# Residence time, adatom density and diffusion length before re-evaporation

## System, conventions, result

Metal vapour falls on an oxidised silicon wafer warm enough for adatoms to re-evaporate. The surface holds no islands, steps or traps. Model: a square lattice of equal adsorption sites with spacing $a$.

- $F$: atoms that land and settle in a site, per area and time.
- $n_1$: adatoms per area.
- $E_a>0$: energy needed to lift an adatom from the bottom of its site into the vapour.
- $E_d>0$: barrier between neighbouring sites, measured from the same bottom.
- $\nu$: vibration frequency of an adatom in its site (cycles per time, not radians), taken equal for the normal and the two lateral directions.
- $D$: tracer diffusion coefficient in the plane, defined by $\langle r^2\rangle=4Dt$.
- $L=\sqrt{D\tau}$: diffusion length, where $\tau$ is the mean residence time.

The result, derived twice below:

$$\tau=\frac{1}{\nu}\,e^{E_a/kT},\qquad n_1\to F\tau,\qquad L=\sqrt{D\tau}=a\,e^{(E_a-E_d)/2kT}.$$

With this convention the root-mean-square distance between landing and leaving is $2L$.

## First derivation: thermal flux and balance equations

**Step 1. Rate over one barrier.** Let $z$ be the coordinate that leads out of the site and $m$ the adatom mass. Near the bottom the potential is $\tfrac12 m(2\pi\nu)^2z^2$. Position and velocity follow the classical canonical distribution. The probability density for finding the adatom at the exit, where the potential is $E$, is

$$P(z_{\rm exit})=\frac{e^{-E/kT}}{\int_{-\infty}^{\infty}e^{-m(2\pi\nu)^2z^2/2kT}\,dz}=\nu\sqrt{\frac{2\pi m}{kT}}\;e^{-E/kT}.$$

Here the weight of the site is taken as that of its harmonic bottom, and the two coordinates across the path have the same configurational integral at the exit as in the site.

The mean outward velocity, with inward motion counted as zero, is

$$\langle v_+\rangle=\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v\,e^{-mv^2/2kT}\,dv=\sqrt{\frac{kT}{2\pi m}}.$$

The product is the crossing rate. The mass cancels:

$$P(z_{\rm exit})\,\langle v_+\rangle=\nu\,e^{-E/kT}.$$

**Step 2. Residence time.** The path into the vapour has one exit, with $E=E_a$. If no atom that crosses it returns, the desorption rate per adatom is $\nu e^{-E_a/kT}$. A constant rate gives an exponential distribution of lifetimes, with mean equal to the inverse rate:

$$\tau=\frac1\nu\,e^{E_a/kT}.$$

Hops do not alter this rate, since all sites are equal.

**Step 3. Density.** Under uniform flux, hops carry as many atoms into each region as out of it. Arrival and desorption remain:

$$\frac{dn_1}{dt}=F-\frac{n_1}{\tau}.$$

For a surface that is bare at $t=0$,

$$n_1(t)=F\tau\left(1-e^{-t/\tau}\right)\;\longrightarrow\;F\tau .$$

**Step 4. Diffusion coefficient.** Each of the four neighbouring sites is reached over its own barrier $E_d$. By Step 1 the rate to each neighbour is

$$w=\nu\,e^{-E_d/kT}.$$

An atom that crosses settles in the next site. Let the density vary along the lattice axis $x$. Hops along the other axis cancel, and those along $x$ change the density at the rate

$$w\left[n_1(x+a)+n_1(x-a)-2n_1(x)\right]\;\to\;wa^2\,\frac{\partial^2 n_1}{\partial x^2}$$

when $n_1$ varies slowly over $a$. This is the diffusion equation with

$$D=wa^2=a^2\nu\,e^{-E_d/kT}.$$

The rate $w$ belongs to one direction. In terms of the total hop rate $4w$, the same coefficient reads $D=(4w)a^2/4$.

**Step 5. Diffusion length.** A length appears once the flux has an edge. Let a mask shade the half-plane $x<0$, so that the flux is $F$ for $x>0$ and zero for $x<0$. The steady density obeys

$$D\,\frac{d^2n_1}{dx^2}-\frac{n_1}{\tau}+F(x)=0 .$$

The bounded solutions are

$$n_1=F\tau\left(1-A\,e^{-x/L}\right)\;(x>0),\qquad n_1=F\tau\,B\,e^{x/L}\;(x<0),\qquad L=\sqrt{D\tau}.$$

Continuity of density at the edge gives $1-A=B$. Continuity of the diffusion current gives $A=B$. Hence $A=B=\tfrac12$: the density is half of $F\tau$ at the edge and decays into the shade over the distance $L$.

Insert $D$ and $\tau$:

$$L^2=a^2\nu\,e^{-E_d/kT}\cdot\frac{1}{\nu}\,e^{E_a/kT}=a^2e^{(E_a-E_d)/kT}.$$

The frequency cancels, and the square root gives the stated $L$.

## Second derivation: counting attempts of a single atom

This route uses no crossing flux, no balance equation and no diffusion equation. It counts attempts.

**Step 1. Chance of success.** A classical harmonic mode of frequency $\nu$ encloses the phase-space area $E/\nu$ at energy $E$. Equal energy intervals therefore hold equal phase-space areas, and the normalised canonical energy distribution is $e^{-E/kT}/kT$. The chance that the mode holds at least the energy $E_b$ is

$$\int_{E_b}^{\infty}\frac{e^{-E/kT}}{kT}\,dE=e^{-E_b/kT}.$$

Define $p=e^{-E_a/kT}$ for escape into the vapour and $q=e^{-E_d/kT}$ for a hop to a given neighbour.

**Step 2. The clock.** An adatom has five exits: four neighbours and the vapour. During one vibration period it swings once, on average, towards each of them. Model the swings as a sequence with spacing

$$\delta=\frac{1}{5\nu},$$

each directed at random towards one of the five exits with equal chance. Before each swing the energy of the mode is drawn afresh from the canonical distribution. The swing succeeds if this energy reaches the barrier. One swing then ends in

- desorption, with probability $g=p/5$;
- a hop to some neighbour, with probability $4q/5$;
- no change of site otherwise.

**Step 3. Residence time.** The atom leaves at swing number $j$ with probability $g(1-g)^{j-1}$. The mean number of swings is

$$\sum_{j=1}^{\infty}j\,g(1-g)^{j-1}=\frac1g=\frac5p .$$

Multiplication by $\delta$ gives

$$\tau=\frac{5}{p}\cdot\frac{1}{5\nu}=\frac1\nu\,e^{E_a/kT}.$$

**Step 4. Density.** Treat the atoms that land during one interval $\delta$ as a batch of $F\delta$ per area, placed at its start. A batch that has lived through $j$ swings retains the fraction $(1-g)^j$. After a long deposition the surface holds the remains of all earlier batches:

$$n_1=\sum_{j=0}^{\infty}F\delta\,(1-g)^j=\frac{F\delta}{g}=F\tau .$$

**Step 5. Number of hops.** Ignore swings that change nothing. The next event is a hop with probability

$$u=\frac{4q}{4q+p},$$

and desorption with probability $1-u$. The number $H$ of hops before desorption has the distribution $u^H(1-u)$, so

$$\langle H\rangle=\frac{u}{1-u}=\frac{4q}{p}=4\,e^{(E_a-E_d)/kT}.$$

**Step 6. Distance.** Each hop has length $a$ and one of four equally likely directions, independent of earlier hops and of $H$. In the square of the total displacement $\mathbf R$ the cross terms average to zero:

$$\langle R^2\rangle=a^2\langle H\rangle=4a^2e^{(E_a-E_d)/kT}.$$

To express this through $D$, count the hops of an atom that stays on the surface for a time $t$ much longer than $\delta$, with $p\ll1$. It makes $4q\nu t$ hops on average, so $\langle r^2\rangle=4a^2q\nu t$ and $D=a^2\nu q$. Therefore

$$\langle R^2\rangle=4D\tau=4L^2,\qquad L=a\,e^{(E_a-E_d)/2kT}.$$

## The two lengths are the same

The first route finds $L$ as a decay length, the second as half a root-mean-square displacement. The distribution of the displacement $X$ along $x$ connects them. One hop contributes the mean phase factor $c=\tfrac12(1+\cos\kappa a)$, because half of the hops run along the other axis. Summing over the number of hops,

$$\langle e^{i\kappa X}\rangle=\sum_{H=0}^{\infty}(1-u)\,u^H c^H=\frac{1-u}{1-uc}=\frac{1}{1+2(L/a)^2(1-\cos\kappa a)} .$$

For $\kappa a\ll1$ this becomes $1/(1+\kappa^2L^2)$, the Fourier transform of

$$P(X)=\frac{1}{2L}\,e^{-|X|/L}.$$

In the steady state the desorption flux $n_1(x)/\tau$ equals the landing flux spread out by $P$. For the half-shaded surface and $x>0$,

$$n_1(x)=F\tau\int_0^\infty P(x-x')\,dx'=F\tau\left(1-\tfrac12e^{-x/L}\right),$$

which is the profile of the first derivation.

The lattice equation also gives the decay length without the slow-variation premise. Insert $n_1\propto e^{x/\lambda}$ in the shade:

$$2\cosh\frac{a}{\lambda}-2=\frac{1}{w\tau}=\frac{a^2}{L^2},\qquad \lambda=\frac{a}{2\,\mathrm{arsinh}(a/2L)} .$$

For $a/L\to0$, $\lambda/L\to1$.

## What each route assumes

**Both routes**

- Equal sites, no islands, steps or traps.
- Adatoms act independently: none blocks, attracts or repels another.
- Classical statistics at the substrate temperature, reached by each atom upon landing.
- One frequency $\nu$ for hopping and desorption.
- Hops to nearest neighbours, with no memory of direction.
- $a$, $\nu$, $E_a$ and $E_d$ do not depend on temperature. This turns the formulas into Arrhenius laws.

**First route**

- Canonical distribution of position and velocity in the site and at its exits, even while atoms leave.
- Harmonic weight of the site, and equal transverse integrals in the site and at the exit.
- No return after a crossing.
- Density that varies slowly over $a$, for the diffusion equation and the decay length $L$.

**Second route**

- A fresh, independent energy before each swing.
- Swings in random order at fixed spacing, with equal shares for the five exits.
- Success whenever the energy of the mode reaches the barrier.
- No slow-variation premise for $\tau$, $n_1$ or $\langle R^2\rangle$. It enters in the comparison of profiles.

If hopping has its own frequency $\nu_d$, then $D=a^2\nu_d e^{-E_d/kT}$ and $L$ gains the factor $\sqrt{\nu_d/\nu}$. The exponent stays the same when this ratio is independent of temperature.

## Numbers for a model metal on oxidised silicon

Assumed parameters: $E_a$ = 0.6 eV, $E_d$ = 0.2 eV, $\nu$ = 10¹² $\mathrm{s^{-1}}$, $a$ = 0.3 nm. The given flux is $F$ = 10¹² $\mathrm{cm^{-2}\,s^{-1}}$. The results belong to this model and not to a particular metal.

At 400 K:

- $\tau$ = 36.3 µs;
- $n_1$ = 3.63 × 10⁷ $\mathrm{cm^{-2}}$, which fills the fraction 3.27 × 10⁻⁸ of the sites;
- $D$ = 2.72 × 10⁻⁶ $\mathrm{cm^2\,s^{-1}}$;
- $L$ = 99.3 nm, after a mean of 4.38 × 10⁵ hops;
- the lattice decay length $\lambda$ exceeds $L$ by the fraction 3.80 × 10⁻⁷.

| $T$ (K) | $\tau$ (µs) | $n_1$ ($\mathrm{cm^{-2}}$) | $L$ (nm) |
|---|---|---|---|
| 380 | 90.7 | 9.07 × 10⁷ | 135 |
| 400 | 36.3 | 3.63 × 10⁷ | 99.3 |
| 420 | 15.8 | 1.58 × 10⁷ | 75.3 |

From the first row to the last, $\tau$ and $n_1$ fall by the factor 5.73, and $L$ by the factor 1.79.

At 380 K the half-shaded surface holds more adatoms than at 420 K, and their density reaches farther into the shade. The figure shows the steady profile $n_1(x)$ of the diffusion equation at the three temperatures of the table, with $F$ = 10¹² $\mathrm{cm^{-2}\,s^{-1}}$ on the open side, $E_a$ = 0.6 eV, $E_d$ = 0.2 eV, $\nu$ = 10¹² $\mathrm{s^{-1}}$ and $a$ = 0.3 nm held fixed. Far from the edge on the open side each curve levels off towards $F\tau$; in the shade it is a straight line on the logarithmic scale, steeper where $L$ is shorter.

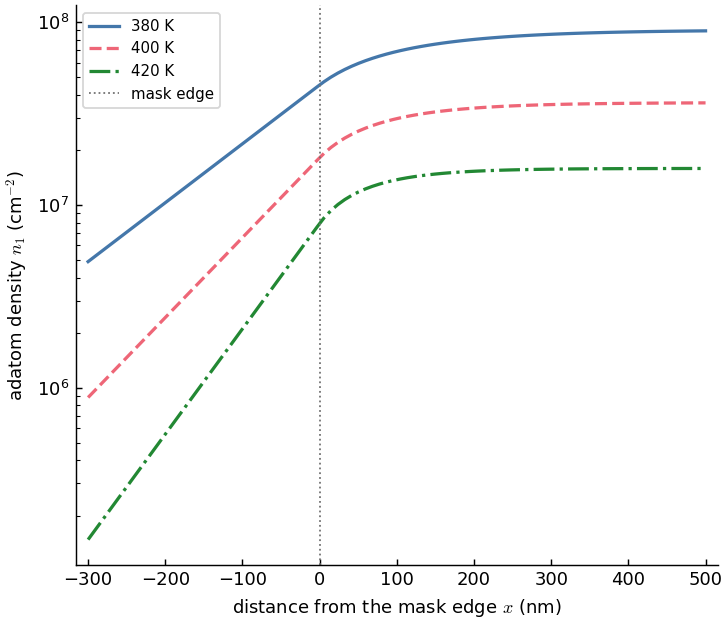

## Consequences

**Energies from slopes.** At fixed $F$,

$$\frac{d\ln n_1}{d(1/kT)}=E_a,\qquad \frac{d\ln L}{d(1/kT)}=\frac{E_a-E_d}{2}.$$

The slope of $n_1$ gives the adsorption energy. Subtracting twice the slope of $L$ from it gives the diffusion barrier. For $E_a>E_d$, heating shortens $L$: the loss of residence time outweighs the faster hopping.

**Encounters before re-evaporation.** Adatoms are independent and can share a site, so a hop lands on a site that holds on average $n_1a^2$ other adatoms. Count each of these as one encounter. The expected number of encounters during one residence is

$$M=\langle H\rangle\,n_1a^2=4n_1L^2=\frac{4Fa^2}{\nu}\,e^{(2E_a-E_d)/kT}.$$

At 400 K the model gives $M$ = 0.0143. For $2E_a>E_d$ and $\nu>4Fa^2$, $M$ rises on cooling and reaches one at

$$T_M=\frac{2E_a-E_d}{k\,\ln\!\left(\nu/4Fa^2\right)},$$

which is 349 K here. Above $T_M$ the mean number of encounters before an adatom leaves is less than one. Below $T_M$ it is more than one. A larger flux raises $T_M$, because it reduces the logarithm.